# Comments on the small-signal current of a NAND string

**The line under comment.** A string of $N$ cells in series carries, for small bit-line bias $V_{BL}$, the current

$$I=\frac{V_{BL}}{\sum_{i=1}^{N}R_i},\qquad R_i=\frac{1}{b_i\,(V_{Gi}-V_{Ti})}. \tag{1}$$

**Premises and conventions.** The cells are n-channel and are numbered from the source line, which is at 0 V. Node $i$ lies on the bit-line side of cell $i$ and has potential $V_i$, so $V_0=0$ and $V_N=V_{BL}>0$. Current counts as positive from bit line to source line. All gate voltages $V_{Gi}$ are measured from the source line. The thresholds $V_{Ti}$ and the mobility are constants, independent of the node potentials. The select transistors are ideal closed switches, the state is steady, and no current leaves the string sideways. Write $u_i=V_{Gi}-V_{Ti}$ for the overdrive and $u_{\min}$, $u_{\max}$ for its smallest and largest values in the string. Unless a comment says otherwise, $0<V_{BL}<u_{\min}$.

## Comment 1, on "square-law cell"

Let $v$ be the channel potential at distance $y$ from the source end of a cell of width $W$ and length $L$. In the gradual-channel model the mobile charge per area has magnitude $C(u_i-v)$ where $v<u_i$, and is zero elsewhere. Here $C$ is the gate capacitance per area. The drift current is

$$I=\mu W C\,(u_i-v)\,\frac{dv}{dy}.$$

The current is the same at every $y$. Integrating over $L$ and setting $b_i=\mu CW/L$ gives, as long as $v<u_i$ throughout the cell,

$$I=b_i\int_{V_{i-1}}^{V_i}(u_i-v)\,dv=\frac{b_i}{2}\left[(u_i-V_{i-1})^2-(u_i-V_i)^2\right]. \tag{2}$$

This fixes the convention for the gain: $b_i$ multiplies the integral with no further factor of 2.

## Comment 2, on "all cells are in triode"

This follows from $V_{BL}<u_{\min}$ and need not be assumed. In general the integrand in (2) is $\max(u_i-v,0)$, which is never negative. Steady state gives every cell the same $I$, and three cases arise.

- If $I<0$, every cell has $V_i<V_{i-1}$. Then $V_N<0$, which contradicts $V_{BL}>0$.
- If $I=0$, start at $V_0=0$. The integrand of cell 1 is positive near $v=0$, so its integral vanishes only for $V_1=0$. Repeating the step up the string gives $V_N=0$, again a contradiction.
- Hence $I>0$, and every cell has $V_i>V_{i-1}$.

The node potentials therefore rise from 0 to $V_{BL}$. Every channel potential satisfies $0\le v\le V_{BL}<u_{\min}$, so form (2) holds in every cell.

## Comment 3, on the gate voltage of a cell high in the string

The source of cell $i$ sits at $V_{i-1}$, not at 0 V, yet (1) contains $V_{Gi}$ without this shift. Factoring the difference of squares in (2) shows where the shift goes:

$$I=b_i\left(u_i-\frac{V_i+V_{i-1}}{2}\right)(V_i-V_{i-1}).$$

The node potentials reduce the overdrive by their mean. Since that mean multiplies a voltage drop, it contributes a term of second order in the node potentials. Division by $b_iu_i$ separates the two orders:

$$V_i-V_{i-1}=I R_i+\frac{V_i^2-V_{i-1}^2}{2u_i}. \tag{3}$$

## Comment 4, on "the resistances add"

Sum (3) over the string. The left side telescopes to $V_{BL}$, and the common current leaves the sum:

$$V_{BL}=I\sum_{i=1}^{N}R_i+\delta,\qquad \delta=\sum_{i=1}^{N}\frac{V_i^2-V_{i-1}^2}{2u_i}. \tag{4}$$

By Comment 2 each numerator in $\delta$ is positive, and the numerators add up to $V_{BL}^2$. Replacing every $u_i$ by $u_{\max}$ or by $u_{\min}$ therefore bounds the remainder:

$$\frac{V_{BL}^2}{2u_{\max}}\le\delta\le\frac{V_{BL}^2}{2u_{\min}}.$$

Let $I_0=V_{BL}/\sum_i R_i$ be the current given by (1). Equation (4) gives $I/I_0=1-\delta/V_{BL}$, so

$$\frac{V_{BL}}{2u_{\max}}\le 1-\frac{I}{I_0}\le\frac{V_{BL}}{2u_{\min}}. \tag{5}$$

Both bounds vanish as $V_{BL}\to0$. Hence $I/V_{BL}\to1/\sum_iR_i$, which proves (1) as the small-signal law. Inequality (5) also says what "small" means: $V_{BL}\ll 2u_{\min}$. The lower bound is positive, so (1) overestimates the current at every bias $0<V_{BL}<u_{\min}$.

## Comment 5, on a cell that is off

Equation (1) requires every $u_i$ to be positive. Suppose instead that one cell $k$ has $u_k\le0$. A negative current is excluded as in Comment 2. A positive current would make the nodes rise from 0, so that $v\ge0$ throughout cell $k$. Its integrand $\max(u_k-v,0)$ would then vanish, and with it the current, a contradiction. The string current is therefore zero. Inserting the negative $u_k$ into (1) would wrongly subtract a resistance.

## Comment 6, on "equal cells give $1/N$"

Take $n$ adjacent cells with the same $b$ and $u$, between node potentials $V_a$ below and $V_c$ above. Divide (2) by $b$ and add over the group. The squares at the inner nodes cancel:

$$\frac{nI}{b}=\frac12\left[(u-V_a)^2-(u-V_c)^2\right]. \tag{6}$$

The group acts as one cell of gain $b/n$. If the whole string is equal, then $n=N$, $V_a=0$ and $V_c=V_{BL}$, so

$$I=\frac{b}{N}\left(uV_{BL}-\frac{V_{BL}^2}{2}\right).$$

At fixed $b$, $u$ and $V_{BL}$ the factor $1/N$ thus holds at finite bias too, for $0<V_{BL}<u$.

## Comment 7, on "the maximum read current"

During a read, one selected cell has overdrive $u_s$, and the other $N-1$ cells pass the current with overdrive $u_p$. With equal gains $b$, (1) becomes

$$I_0=\frac{V_{BL}}{\dfrac{1}{b\,u_s}+\dfrac{N-1}{b\,u_p}}. \tag{7}$$

Raising $u_s$ lowers the first resistance and raises $I_0$. The maximum depends on how far $u_s$ may go:

- If $u_s\le u_p$, the maximum lies at $u_s=u_p$ and equals $b\,u_pV_{BL}/N$.
- If $u_s$ is unrestricted, $I_0$ stays below its limit for $u_s\to\infty$,

$$I_{\text{ceil}}=\frac{b\,u_pV_{BL}}{N-1}.$$

The first maximum is proportional to $1/N$. The ceiling is proportional to $1/(N-1)$, and it approaches the $1/N$ law for long strings because $N/(N-1)\to1$.

## Comment 8, a 16-cell single-level string at low pass voltage

Consider a model string with $N=$ 16, $V_{BL}=$ 0.1 V, a pass voltage of 4 V and a voltage of 0.5 V on the selected gate. The assumed cell parameters are a gain $b=$ 2 × 10⁻⁵ A/V², an erased threshold of −2 V and a programmed threshold of 2.5 V. The selected cell is erased and all pass cells are programmed.

The overdrives are $u_s=$ 2.50 V and $u_p=$ 1.50 V, both larger than $V_{BL}$. The selected cell contributes 20000 Ω and the pass cells together contribute 5.00 × 10⁵ Ω. Equation (7) gives

$$I_0=\text{1.92 × 10⁻⁷ A}.$$

This lies between the equal-drive value $b\,u_pV_{BL}/N=$ 1.88 × 10⁻⁷ A and the ceiling $I_{\text{ceil}}=$ 2.00 × 10⁻⁷ A. The order of these three values follows from $u_s>u_p$.

For the finite-bias current, place $k=$ 7 pass cells below the selected cell and the remaining $N-1-k$ above it. Let $V_a$ and $V_c$ be the potentials just below and just above the selected cell. Solving (6) for the upper node of each group, with the root that keeps the node below the overdrive, gives

$$V_a=u_p-\sqrt{u_p^2-\frac{2kI}{b}},\qquad V_c=u_s-\sqrt{(u_s-V_a)^2-\frac{2I}{b}},$$

$$V_{BL}=u_p-\sqrt{(u_p-V_c)^2-\frac{2(N-1-k)I}{b}}.$$

Each right side rises with $I$ and with the node potential below it, so a single current fits $V_{BL}$. It is $I=$ 1.86 × 10⁻⁷ A. The relative shortfall $1-I/I_0$ is 0.0329, between the bounds 0.0200 and 0.0333 from (5).

The string current is plotted against $V_{BL}$, once as $I_0$ from (7) and once as the finite-bias solution $I$, with $N=$ 16, $k=$ 7, $b=$ 2 × 10⁻⁵ A/V², $u_s=$ 2.50 V and $u_p=$ 1.50 V held fixed. The two curves merge at small bias. As $V_{BL}$ grows, $I$ bends away below the straight line of $I_0$, and the gap widens.

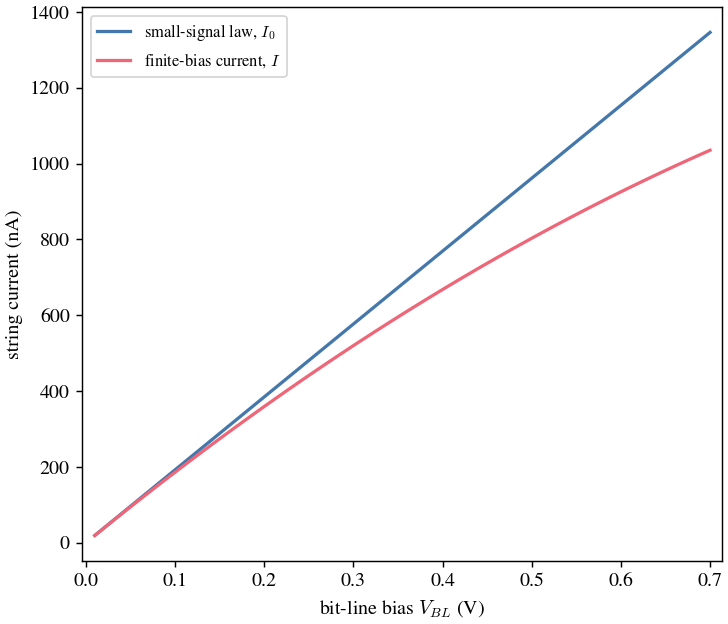

If the pass cells are all erased instead, their overdrive rises to 6 V and (7) gives 6.90 × 10⁻⁷ A, which is 3.59 times the current with programmed pass cells. In this model the read current of the same erased cell thus depends on the data stored in the rest of its string.